\section*{Gap law for a distorted, undisplaced oscillator}

The first attempt in these notes is wrong, and so is its result, Eq.~\eqref{eq:wrong}. I keep it in full so that I can test it, isolate the line that fails and compute the size of the error.

\subsection*{Model and conventions}

I consider a radiationless transition from an upper electronic state, the initial state, to a lower one, the final state. One harmonic mode, with mass-weighted coordinate $x$ and momentum $p$, accepts the energy. Its minimum lies at $x=0$ in both states, so the mode is undisplaced. Its angular frequency changes from $\omega$ in the initial state to $\omega'\neq\omega$ in the final state, so it is distorted. Measured from the respective minima, the vibrational Hamiltonians are
\begin{equation}
H=\tfrac12p^2+\tfrac12\omega^2x^2,\qquad H'=\tfrac12p^2+\tfrac12\omega'^2x^2 .
\label{eq:ham}
\end{equation}
I write $\phi_0$ for the ground state of $H$, $\chi_v$ for the eigenstates of $H'$, and $F_v=|\langle\chi_v|\phi_0\rangle|^2$ for the Franck--Condon factors. The gap $\Delta E>0$ is the energy difference between the lowest vibrational levels of the two electronic states, zero-point energies included. I measure the distortion by
\begin{equation}
r=\frac{\omega-\omega'}{\omega+\omega'},\qquad
1-r^2=\frac{4\omega\omega'}{(\omega+\omega')^2},\qquad
\gamma=\ln\frac{1}{|r|}.
\label{eq:r}
\end{equation}
For positive, unequal frequencies $0<|r|<1$, so $\gamma$ is positive.

I adopt three premises. The molecule starts in $\phi_0$, which corresponds to zero temperature. The electronic coupling $V$ is independent of $x$ (the Condon approximation) and weak enough for Fermi's golden rule. The remaining degrees of freedom supply the continuum that the golden rule requires, by broadening each vibrational line into a normalised profile, which I take to be a delta function. The rate is then
\begin{equation}
k=\frac{2\pi}{\hbar}|V|^2D(\Delta E),\qquad D(E)=\sum_vF_v\,\delta(E-E_v),
\label{eq:golden}
\end{equation}
where $E_v$ is the gap at which the transition into $\chi_v$ conserves energy.

The function $D$ is a comb of lines. Its average over one line spacing, centred on a line, is the weight of that line divided by the spacing. By the gap law I mean the smooth function $\rho(\Delta E)$ that these averages follow at large quantum number. The averaged rate is then $\bar k=2\pi|V|^2\rho/\hbar$, and $V$ cancels from every ratio of rates that I form below.

\subsection*{The attempt (wrong)}

I begin with the weights. The lowering operators of the two oscillators are $a=(\omega x+ip)/\sqrt{2\hbar\omega}$ and $b=(\omega'x+ip)/\sqrt{2\hbar\omega'}$. Expressing $x$ and $p$ through $b$ and $b^\dagger$ gives
\begin{equation}
a=\frac{(\omega+\omega')\,b+(\omega-\omega')\,b^\dagger}{2\sqrt{\omega\omega'}}
=\frac{b+r\,b^\dagger}{\sqrt{1-r^2}} .
\label{eq:ladder}
\end{equation}
The initial state obeys $a\phi_0=0$. Projecting this condition on $\chi_v$, with $c_v=\langle\chi_v|\phi_0\rangle$, I obtain
\begin{equation}
\sqrt{v+1}\,c_{v+1}+r\sqrt{v}\,c_{v-1}=0 .
\label{eq:recursion}
\end{equation}
The case $v=0$ gives $c_1=0$, and the recursion then removes all odd levels. For the even levels it gives $F_{2n+2}/F_{2n}=r^2(2n+1)/(2n+2)$, so that $F_{2n}=F_0B_nr^{2n}$ with $B_n=(2n)!/(4^n\,n!^2)$. The binomial series $\sum_nB_ny^n=(1-y)^{-1/2}$, valid for $|y|<1$, and the completeness of the $\chi_v$ fix $F_0=\sqrt{1-r^2}$. Hence
\begin{equation}
F_{2n}=\sqrt{1-r^2}\,\frac{(2n)!}{4^n\,n!^2}\,r^{2n},\qquad F_{2n+1}=0 .
\label{eq:fc}
\end{equation}
Wallis's inequality, for $n\ge1$, reads
\begin{equation}
\frac{1}{\sqrt{\pi(n+\frac12)}}<B_n<\frac{1}{\sqrt{\pi n}} ,
\label{eq:wallis}
\end{equation}
and it gives the form of the weights at large $n$:
\begin{equation}
F_{2n}\simeq\sqrt{\frac{1-r^2}{\pi n}}\;e^{-2n\gamma}.
\label{eq:asym}
\end{equation}

Next I place the lines. I argue that the molecule vibrates at frequency $\omega$ when the transition occurs, and so I count the gap in quanta of $\hbar\omega$. With the label w marking whatever belongs to this wrong attempt, I write
\begin{equation}
E^{\mathrm w}_{v}=v\hbar\omega,\qquad\text{so that}\qquad 2n=\frac{\Delta E}{\hbar\omega}.
\label{eq:slip}
\end{equation}
Since the odd lines are absent, this comb has spacing $2\hbar\omega$. I divide Eq.~\eqref{eq:asym} by that spacing, eliminate $n$, and arrive at
\begin{equation}
\rho_{\mathrm w}(\Delta E)=\sqrt{\frac{1-r^2}{2\pi\hbar\omega\,\Delta E}}\;
\exp\!\left(-\gamma\,\frac{\Delta E}{\hbar\omega}\right)\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}

This expression survives three checks. It has the dimension of an inverse energy. It comes from a comb of unit area. It vanishes at fixed gap as $\omega'\to\omega$, as it must, because $\phi_0$ then becomes orthogonal to every excited $\chi_v$. All three would still hold if I multiplied every line position by a common positive constant, so they cannot establish the scale of the energy axis.

\subsection*{The symptom}

To test the energy axis I take a limit that I can solve without Eq.~\eqref{eq:fc}. I let $\omega'\to0$ at fixed $\omega$, so that the final potential becomes flat. The final states are then plane waves of energy $E=p^2/2$, and the Franck--Condon weights become the momentum distribution of the initial Gaussian,
\begin{equation}
W(p)=\frac{1}{\sqrt{\pi\hbar\omega}}\exp\!\left(-\frac{p^2}{\hbar\omega}\right).
\label{eq:mom}
\end{equation}
Each energy is reached by the two momenta $\pm\sqrt{2E}$, and $|dE/dp|=|p|$. The weight per unit energy is therefore $2W/|p|$, or
\begin{equation}
\rho_{\mathrm{flat}}(\Delta E)=\sqrt{\frac{2}{\pi\hbar\omega\,\Delta E}}\;
\exp\!\left(-\frac{2\,\Delta E}{\hbar\omega}\right).
\label{eq:flat}
\end{equation}
This is a nonzero density that falls exponentially with the gap, with decay constant $2/\hbar\omega$.

My Eq.~\eqref{eq:wrong} does not approach it. As $\omega'\to0$ I have $r\to1$ and $\gamma\to0$, so the decay constant $\gamma/\hbar\omega$ goes to zero. The prefactor goes to zero as well, because it contains $\sqrt{1-r^2}$. The attempt thus predicts a vanishing rate at every fixed gap, in contradiction with Eq.~\eqref{eq:flat}. I cannot blame the large-$n$ form for this: Eq.~\eqref{eq:fc} itself gives $F_{2n}\le\sqrt{1-r^2}$, so every weight tends to zero while my spacing $2\hbar\omega$ stays fixed. The total weight remains one, which means that it escapes to infinite energy.

A sum rule shows the same defect at finite $\omega'$. The transition converts the gap into vibrational energy of the final state, counted from its zero-point level. The first moment of $D$ must therefore equal the expectation value of $H'-\hbar\omega'/2$ in $\phi_0$. With $\langle p^2\rangle=\hbar\omega/2$ and $\langle x^2\rangle=\hbar/2\omega$, this is
\begin{equation}
\int E\,D(E)\,dE=\frac{\hbar\omega}{4}+\frac{\hbar\omega'^2}{4\omega}-\frac{\hbar\omega'}{2}
=\frac{\hbar(\omega-\omega')^2}{4\omega}.
\label{eq:sumrule}
\end{equation}
To find the first moment of my comb I sum the binomial series again, obtaining the generating function and the mean quantum number:
\begin{equation}
G(z)=\sum_vF_vz^v=\sqrt{\frac{1-r^2}{1-r^2z^2}},\qquad
\langle v\rangle=G'(1)=\frac{r^2}{1-r^2}=\frac{(\omega-\omega')^2}{4\omega\omega'}.
\label{eq:gen}
\end{equation}
The line positions of Eq.~\eqref{eq:slip} then give
\begin{equation}
\sum_vF_vE_v^{\mathrm w}=\hbar\omega\langle v\rangle=\frac{\hbar(\omega-\omega')^2}{4\omega'} .
\label{eq:wrongmoment}
\end{equation}
This is $\omega/\omega'$ times the required value, so the attempt violates the sum rule for every nonzero distortion. As $\omega'\to0$ it diverges, whereas Eq.~\eqref{eq:sumrule} tends to $\hbar\omega/4$, the kinetic energy of the initial state.

\subsection*{The faulty line}

Equation~\eqref{eq:wrongmoment} uses neither the large-$n$ form nor the averaging over a spacing. Its two ingredients are the weights and the positions. The weights follow from the operator identity \eqref{eq:ladder} and from completeness, with no statement about energies, so the fault lies in the positions, Eq.~\eqref{eq:slip}. If I put the lines at $E_v=v\,\epsilon$ with an unknown quantum $\epsilon$, the sum rule demands $\epsilon\langle v\rangle=\hbar(\omega-\omega')^2/4\omega$, and Eq.~\eqref{eq:gen} then forces $\epsilon=\hbar\omega'$.

I divided the gap by the initial-state frequency where the final-state frequency belongs. The index $v$ entered in Eq.~\eqref{eq:recursion} as the label of an eigenstate of $H'$, so it counts quanta of the final oscillator. The initial oscillator takes part with the single level $\phi_0$, and the spacing of its excited levels does not appear in the energy balance.

The weights could not have exposed the slip. Exchanging $\omega$ and $\omega'$ turns $r$ into $-r$ and leaves every $F_v$ unchanged, so they carry no information about which frequency belongs to which state. Equation~\eqref{eq:wrong} is in fact the gap law of the other problem, in which the mode starts at $\omega'$ and ends at $\omega$.

\subsection*{The mended derivation}

I keep Eqs.~\eqref{eq:ladder} to \eqref{eq:asym} and write out the energy balance. Let $U$ be the height of the initial potential minimum above the final one. Equality of the total energies before and after the transition requires
\begin{equation}
U+\tfrac12\hbar\omega=\left(v+\tfrac12\right)\hbar\omega' .
\label{eq:balance}
\end{equation}
By my definition the gap is $\Delta E=U+\hbar(\omega-\omega')/2$, so the line that replaces Eq.~\eqref{eq:slip} is
\begin{equation}
E_v=v\hbar\omega',\qquad\text{so that}\qquad 2n=\frac{\Delta E}{\hbar\omega'} .
\label{eq:right}
\end{equation}
The spacing of the even lines is $2\hbar\omega'$, and the average of $D$ around line $2n$ is
\begin{equation}
\rho_{\mathrm{line}}=\frac{F_{2n}}{2\hbar\omega'} .
\label{eq:line}
\end{equation}
Inserting Eq.~\eqref{eq:asym} and eliminating $n$ with Eq.~\eqref{eq:right}, I obtain the gap law
\begin{equation}
\rho(\Delta E)=\sqrt{\frac{1-r^2}{2\pi\hbar\omega'\,\Delta E}}\;
\exp\!\left(-\frac{\Delta E}{\hbar\omega'}\,\ln\frac{1}{|r|}\right),\qquad
\bar k=\frac{2\pi}{\hbar}|V|^2\rho .
\label{eq:law}
\end{equation}
The coefficient $\gamma=\ln(1/|r|)$ depends on the frequency ratio and is independent of the gap. Apart from the prefactor $\Delta E^{-1/2}$, the rate therefore falls by a factor $r^2$ from each even line to the next. The law is the large-$n$ form for a harmonic, undisplaced mode at zero temperature, with the Condon approximation, the golden rule and lines taken as delta functions. At the line centres, Eq.~\eqref{eq:wallis} bounds the cost of the large-$n$ form:
\begin{equation}
1<\frac{\rho}{\rho_{\mathrm{line}}}<\sqrt{1+\frac{1}{2n}} .
\label{eq:bound}
\end{equation}

I now repeat the test that the attempt failed. For $\omega'<\omega$ I have $\gamma=\ln[(\omega+\omega')/(\omega-\omega')]$, and as $\omega'\to0$,
\begin{equation}
\frac{\gamma}{\hbar\omega'}\to\frac{2}{\hbar\omega},\qquad
\frac{1-r^2}{2\pi\hbar\omega'}\to\frac{2}{\pi\hbar\omega}.
\label{eq:limits}
\end{equation}
Equation~\eqref{eq:law} thus goes over into Eq.~\eqref{eq:flat}, in both exponent and prefactor. The weights still tend to zero, but the lines now crowd together at the rate that keeps the density finite. At fixed gap $n$ grows without limit, so the two bounds in Eq.~\eqref{eq:bound} merge.

The first moment agrees by construction, since I used it to identify the quantum. The variance provides a separate check. I have $H'=H+\tfrac12(\omega'^2-\omega^2)x^2$, and $\phi_0$ is an eigenstate of $H$, so the variance of $H'$ in $\phi_0$ is that of the second term. In the Gaussian state $x^2$ has variance $2(\hbar/2\omega)^2$. On the side of the comb, applying $z\,d/dz$ twice to $\ln G$ at $z=1$ gives $2r^2/(1-r^2)^2$ for the variance of $v$. The two results agree when the quantum is $\hbar\omega'$:
\begin{equation}
\operatorname{Var}H'=\frac{\hbar^2(\omega'^2-\omega^2)^2}{8\omega^2}
=(\hbar\omega')^2\,\frac{2r^2}{(1-r^2)^2}.
\label{eq:var}
\end{equation}

\subsection*{Size of the error for a CH stretch}

Dividing Eq.~\eqref{eq:wrong} by Eq.~\eqref{eq:law} at the same gap gives the error factor
\begin{equation}
Q=\frac{\rho_{\mathrm w}}{\rho}=\sqrt{\frac{\omega'}{\omega}}\;
\exp\!\left[-\gamma\,\frac{\Delta E}{\hbar\omega'}\left(\frac{\omega'}{\omega}-1\right)\right].
\label{eq:Q}
\end{equation}
The fractional frequency change is multiplied here by the whole exponent of the gap law. Because $Q$ depends on the gap, no constant rescaling of $V$ can absorb it.

I model the decay of an aromatic triplet to the ground state with one CH stretch as the accepting mode. All the parameters are assumed, and the results belong to this model. I assume a ground-state wavenumber $\omega'/2\pi c=3000\ \mathrm{cm^{-1}}$ and a frequency lower by $3$ percent in the triplet, so that $\omega/2\pi c=2910\ \mathrm{cm^{-1}}$. I also assume a gap $\Delta E/hc=24000\ \mathrm{cm^{-1}}$, which coincides with the line $v=8$. These values give $r=-0.0152$ and $\gamma=4.185$.

The sum rule requires a first moment of $0.696\ \mathrm{cm^{-1}}$, and the attempt gives $0.675\ \mathrm{cm^{-1}}$. The attempt counts $8.25$ quanta in the gap instead of 8, which raises the magnitude of the exponent from $33.5$ to $34.5$. The difference, $1.04$, together with the prefactor ratio $1.015$, gives $Q=0.361$. The wrong rate is thus too low by a factor of $2.77$. The large-$n$ form, by comparison, puts $\rho$ above $\rho_{\mathrm{line}}$ by $3.2$ percent at this gap, so the slip is the larger error.

The table gives Eqs.~\eqref{eq:line}, \eqref{eq:law}, \eqref{eq:wrong} and \eqref{eq:Q} at four line centres. The densities are multiplied by $hc$, which makes them weights per unit wavenumber, in cm.

\begin{center}
\begin{tabular}{cccccc}
\hline
$v$ & $\Delta E/hc$ ($\mathrm{cm^{-1}}$) & $hc\rho_{\mathrm{line}}$ & $hc\rho$ & $hc\rho_{\mathrm w}$ (wrong) & $Q$\\
\hline
6 & $18000$ & $6.49 \times 10^{-16}$ & $6.77 \times 10^{-16}$ & $3.16 \times 10^{-16}$ & $0.467$\\
8 & $24000$ & $1.32 \times 10^{-19}$ & $1.36 \times 10^{-19}$ & $4.90 \times 10^{-20}$ & $0.361$\\
10 & $30000$ & $2.75 \times 10^{-23}$ & $2.82 \times 10^{-23}$ & $7.85 \times 10^{-24}$ & $0.278$\\
12 & $36000$ & $5.85 \times 10^{-27}$ & $5.97 \times 10^{-27}$ & $1.28 \times 10^{-27}$ & $0.215$\\
\hline
\end{tabular}
\end{center}

By Eq.~\eqref{eq:Q}, $Q$ halves for every further $1.61 \times 10^{4}\ \mathrm{cm^{-1}}$ of gap. The exponent in Eq.~\eqref{eq:Q} has the sign of $\omega-\omega'$. If I instead make the triplet frequency higher by $3$ percent, the attempt counts too few quanta, and at $v=8$ its rate is too high by a factor of $2.63$.

\subsection*{Effect on the comparison with a displaced mode}

I compare with a second model mode that has the same $V$ and the frequency $\omega'$ in both states, but whose minimum is displaced by $d$. Its initial state is a coherent state of the final oscillator, so its weights are the Poisson factors $P_v=e^{-S}S^v/v!$, with $S=\omega'd^2/2\hbar$. Its two frequencies coincide, so the slip cannot affect it. From Eq.~\eqref{eq:fc},
\begin{equation}
\frac{F_{2n+2}/P_{2n+2}}{F_{2n}/P_{2n}}=\left[\frac{(2n+1)\,r}{S}\right]^2 .
\label{eq:step}
\end{equation}
This multiplier exceeds one once $2n+1>S/|r|$, and it keeps growing. For any fixed $S>0$ and $r\neq0$, the distortion factor therefore overtakes the Poisson factor at sufficiently large even quantum number.

The displaced mode has a line at every $v$, with spacing $\hbar\omega'$. Applying Stirling's formula to $P_v/\hbar\omega'$, with $v=\Delta E/\hbar\omega'$, I find
\begin{equation}
\rho_{\mathrm P}=\frac{e^{-S}}{\sqrt{2\pi\hbar\omega'\,\Delta E}}\;
\exp\!\left[-v\left(\ln\frac vS-1\right)\right].
\label{eq:poisson}
\end{equation}
Its coefficient $\ln(v/S)-1$ grows with the gap, whereas $\gamma$ stays constant. The ratio of the two laws is
\begin{equation}
\frac{\rho}{\rho_{\mathrm P}}=\sqrt{1-r^2}\;e^{S}\left(\frac{v}{v_0}\right)^{v},\qquad v_0=\frac{eS}{|r|},
\label{eq:ratio}
\end{equation}
where $v_0$ is the quantum number at which the two coefficients are equal. I define the crossover as the point where the ratio rises through one.

With an assumed $S=0.05$ I get $v_0=8.93$, and solving Eq.~\eqref{eq:ratio} numerically puts the crossover at $v=8.88$, a gap of $2.66 \times 10^{4}\ \mathrm{cm^{-1}}$. The attempt multiplies the ratio by $Q$ and moves the crossover up to a gap of $3.03 \times 10^{4}\ \mathrm{cm^{-1}}$. The line $v=10$ lies between these two gaps. There the wrong law gives $\rho_{\mathrm w}/\rho_{\mathrm P}=0.912$, while the mended law gives $\rho/\rho_{\mathrm P}=3.28$ and the factorial expressions, without their large-$v$ forms, give $3.22$. At this gap the slip reverses the ranking of the two modes: it makes the displaced mode the faster channel, when in the model the distorted mode is faster.

The wrong curve in the figure falls ever further below the mended one as the gap grows, and between the two marked crossovers they lie on opposite sides of the line of equal rates. The curves are $\rho_{\mathrm w}/\rho_{\mathrm P}$ and $\rho/\rho_{\mathrm P}$ for $S=0.05$, $\omega'/2\pi c=3000\ \mathrm{cm^{-1}}$ and a triplet frequency lower by $3$ percent. The points, from the factorial expressions at $v=6$, 8, 10 and 12, follow the mended law.

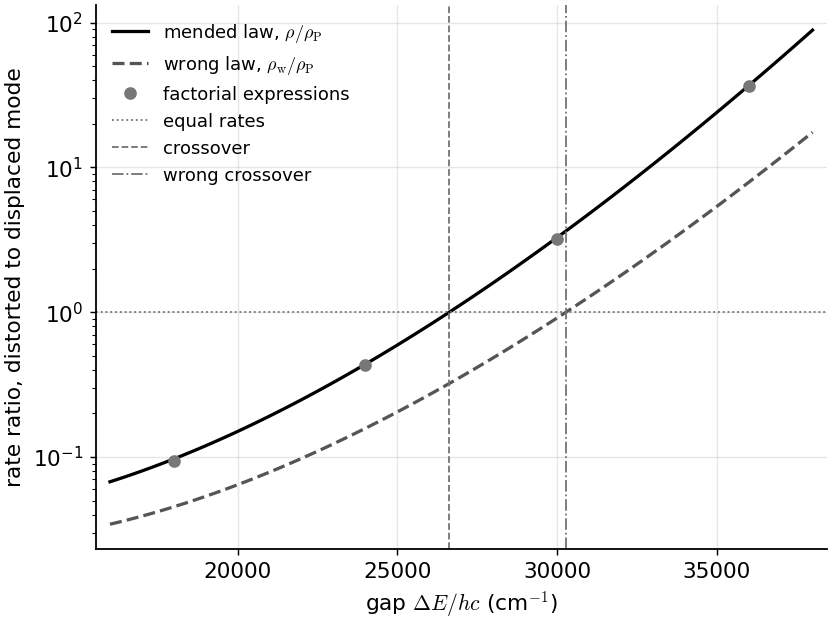

\end{document}